# Geometric closure limit for salt in slots and holes

## Premises and conventions

I consider a solid whose surface is converted by a vapour into a solid salt. The salt stays in place during the conversion step and is removed afterwards. I want the largest consumption that one conversion step can reach before the salt fills the opening. My premises are these.

1. The solid is consumed evenly over the side walls. The consumed thickness $x$, measured normal to the original wall, is the progress variable, so no rate law enters.
2. Each volume $V$ of consumed solid becomes a volume $\alpha V$ of salt, with constant $\alpha>1$. No salt leaves during the step.
3. The salt moves within the cross-section, towards the opening. It does not move along the depth or, in a slot, along the length. It may change shape, but it keeps its volume.
4. The salt layer is free of voids and stays attached to the receding solid. In a slot both walls react equally. In a round hole the layer keeps the circular symmetry.

The initial slot width is $w$ and the initial hole radius is $a$. Closure means that the open width or the open radius has reached zero.

By premise 3, volume conservation holds separately in every slice perpendicular to the depth. I can therefore work with areas in the cross-section.

## Slot

I take a piece of slot of length $L$. Each wall has receded by $x$, so the distance between the two solid surfaces is $w+2x$. The consumed area is $2xL$, and the salt made from it has the area $2\alpha xL$. The open width $g$ is what remains:

$$
gL=(w+2x)L-2\alpha xL
\quad\Rightarrow\quad
g(x)=w-2(\alpha-1)x .
$$

The recession of the walls gives back $2x$ of space and the salt takes $2\alpha x$. The net loss carries the factor $\alpha-1$. Since $\alpha>1$, $g$ falls steadily and has a single zero:

$$
\boxed{x_{\rm slot}=\frac{w}{2(\alpha-1)}}
$$

## Round hole

The solid surface now lies at radius $a+x$. The consumed area is the ring between $a$ and $a+x$:

$$
\int_a^{a+x}2\pi r\,dr=\pi\left[(a+x)^2-a^2\right].
$$

The salt area is $\alpha$ times this. By symmetry the salt occupies a ring from the open radius $b$ out to $a+x$, so

$$
\pi\left[(a+x)^2-b^2\right]=\alpha\pi\left[(a+x)^2-a^2\right].
$$

I solve for $b^2$:

$$
b^2=\alpha a^2-(\alpha-1)(a+x)^2 .
$$

At $x=0$ this gives $b=a$, as it must. Its derivative,

$$
\frac{d(b^2)}{dx}=-2(\alpha-1)(a+x),
$$

is negative, so the hole narrows steadily and closes once. Setting $b=0$ gives

$$
(a+x)^2=\frac{\alpha}{\alpha-1}\,a^2 .
$$

Both $a+x$ and $a$ are positive, so I take the positive root:

$$
\boxed{x_{\rm hole}=a\left(\sqrt{\frac{\alpha}{\alpha-1}}-1\right)}
$$

## Why these values are limits

Suppose $x$ exceeded the closure value. The slot balance would then give $g<0$, and the hole balance would give $b^2<0$. In both cases the salt would need more area than the receded walls enclose. This contradicts premises 2 and 3, so the closure value bounds the consumption in one step.

The condition $\alpha>1$ is needed for closure. For $\alpha\le1$ the slot balance gives $g\ge w$. The hole balance, rewritten as $b^2=a^2-(\alpha-1)(2ax+x^2)$, gives $b\ge a$. Neither opening then narrows.

## One area rule behind both results

Let $A_0$ be the initial open area of the cross-section and $A_1$ the area enclosed by the solid at closure. The salt then fills all of $A_1$, and it was made from $A_1-A_0$:

$$
A_1=\alpha(A_1-A_0)
\quad\Rightarrow\quad
\frac{A_1}{A_0}=\frac{\alpha}{\alpha-1}\equiv q .
$$

For the slot, $A_1/A_0=(w+2x)/w$. For the hole, $A_1/A_0=(a+x)^2/a^2$. Inserting these ratios returns the two boxed results. The enclosed area grows by the same factor $q$ in both shapes, but the slot puts this factor into a width and the hole puts it into the square of a radius.

## Slot and hole with the same opening

I compare a slot of width $w$ with a hole of diameter $w$, so $a=w/2$. With $q-1=1/(\alpha-1)$ the limits read

$$
x_{\rm slot}=\frac w2(q-1),\qquad x_{\rm hole}=\frac w2(\sqrt q-1).
$$

Because $q-1=(\sqrt q-1)(\sqrt q+1)$, their ratio is

$$
\frac{x_{\rm hole}}{x_{\rm slot}}=\frac{1}{1+\sqrt q}<\frac12 .
$$

The inequality follows from $q>1$. The hole thus closes at less than half the consumption of the slot. The ratio tends to $1/2$ for $\alpha\to\infty$ and to $0$ for $\alpha\to1^+$.

How much solid can one conversion step consume before the opening closes, for a given volume ratio $\alpha$? The plot shows both limits in units of the common opening $w$, the slot width or hole diameter, together with half the slot limit. Both limits fall as $\alpha$ grows, and the hole stays below half the slot limit but approaches it at large $\alpha$.

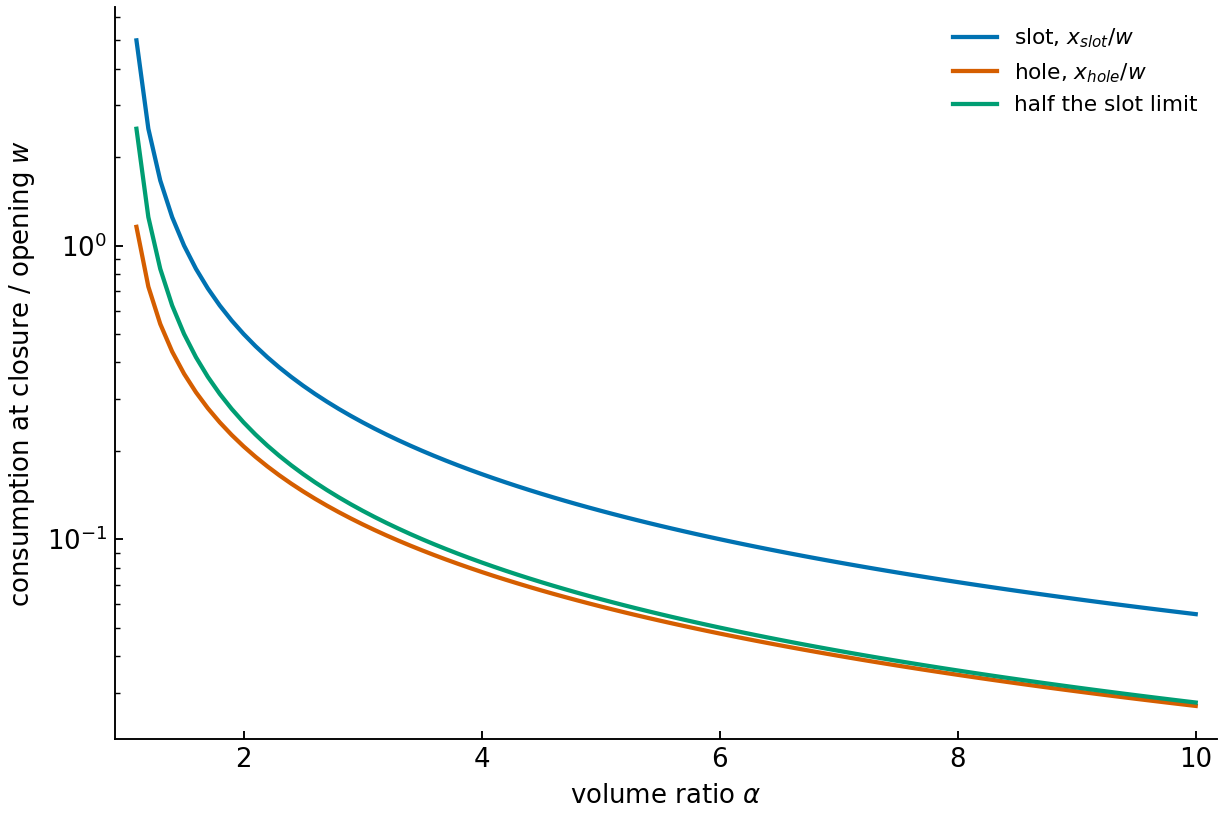

The rates of narrowing show the reason. The half-width of the slot changes as $d(g/2)/dx=-(\alpha-1)$. For the hole, dividing the derivative of $b^2$ by $2b$ gives

$$
\frac{db}{dx}=-(\alpha-1)\frac{a+x}{b}.
$$

Both rates agree at $x=0$. After that $(a+x)/b>1$, because the salt is made on a larger circumference than the one on which it has to fit.

## Repeated conversion and removal

I now add a premise: after each conversion step all salt is removed, and the bare walls keep their slot or circular shape. The next step then starts from a wider opening. If $w_k$ is the slot width after $k$ cycles, the area rule gives $w_{k+1}\le q\,w_k$, hence $w_n\le q^n w$. A total removal $X$ per side means $w_n=w+2X$, so

$$
n_{\rm slot}\ge\frac{\ln(1+2X/w)}{\ln q}.
$$

For the hole $a_{k+1}\le\sqrt q\,a_k$, and therefore

$$
n_{\rm hole}\ge\frac{2\ln(1+X/a)}{\ln q}.
$$

With $a=w/2$ the hole bound is twice the slot bound, before rounding up to whole cycles. The rounded-up number suffices if closure itself is allowed as the end point of a step: I let every cycle enlarge the width or radius by the same factor, and by the choice of $n$ this factor does not exceed $q$ or $\sqrt q$.

## Numerical illustration: a gap between silicon nitride spacers

The gap is $w=$ 20 nm wide, and both of its walls are silicon nitride. I want to remove $X=$ 5 nm per side. As the model reaction I take

$$
\mathrm{Si_3N_4+18\,HF+2\,NH_3\rightarrow 3\,(NH_4)_2SiF_6},
$$

so each silicon atom of the nitride ends in one formula unit of salt. With $m_{\rm n}$ and $m_{\rm s}$ the masses of nitride and salt per silicon atom, and $\rho_{\rm n}$ and $\rho_{\rm s}$ the densities, the volume ratio is

$$
\alpha=\frac{m_{\rm s}/\rho_{\rm s}}{m_{\rm n}/\rho_{\rm n}} .
$$

The atomic masses of Si, N, H and F are 28.085, 14.007, 1.008 and 18.998 amu. They give $m_{\rm n}=$ 46.76 amu and $m_{\rm s}=$ 178.2 amu. For the densities I use assumed model values: $\rho_{\rm n}=$ 3.0 g/cm³ and $\rho_{\rm s}=$ 2.0 g/cm³. The results below therefore belong to this model nitride and its model salt.

The volume ratio is $\alpha=$ 5.71, and the area factor is $q=$ 1.21. The other values follow from the formulas above; the hole has a diameter equal to the gap and walls of the same model nitride.

| Quantity | Slot | Hole |
|---|---:|---:|
| Consumption at closure, per side or radially (nm) | 2.12 | 1.01 |
| Width or diameter between solid walls at closure (nm) | 24.2 | 22.0 |
| Lower bound on cycles before rounding | 2.11 | 4.22 |
| Whole cycles needed | 3 | 5 |

In the spacer gap the salt from each wall is 12.1 nm thick at closure, which is half the receded width. The planned removal exceeds the closure limit of the first step. It takes at least 3 cycles of conversion and complete salt removal.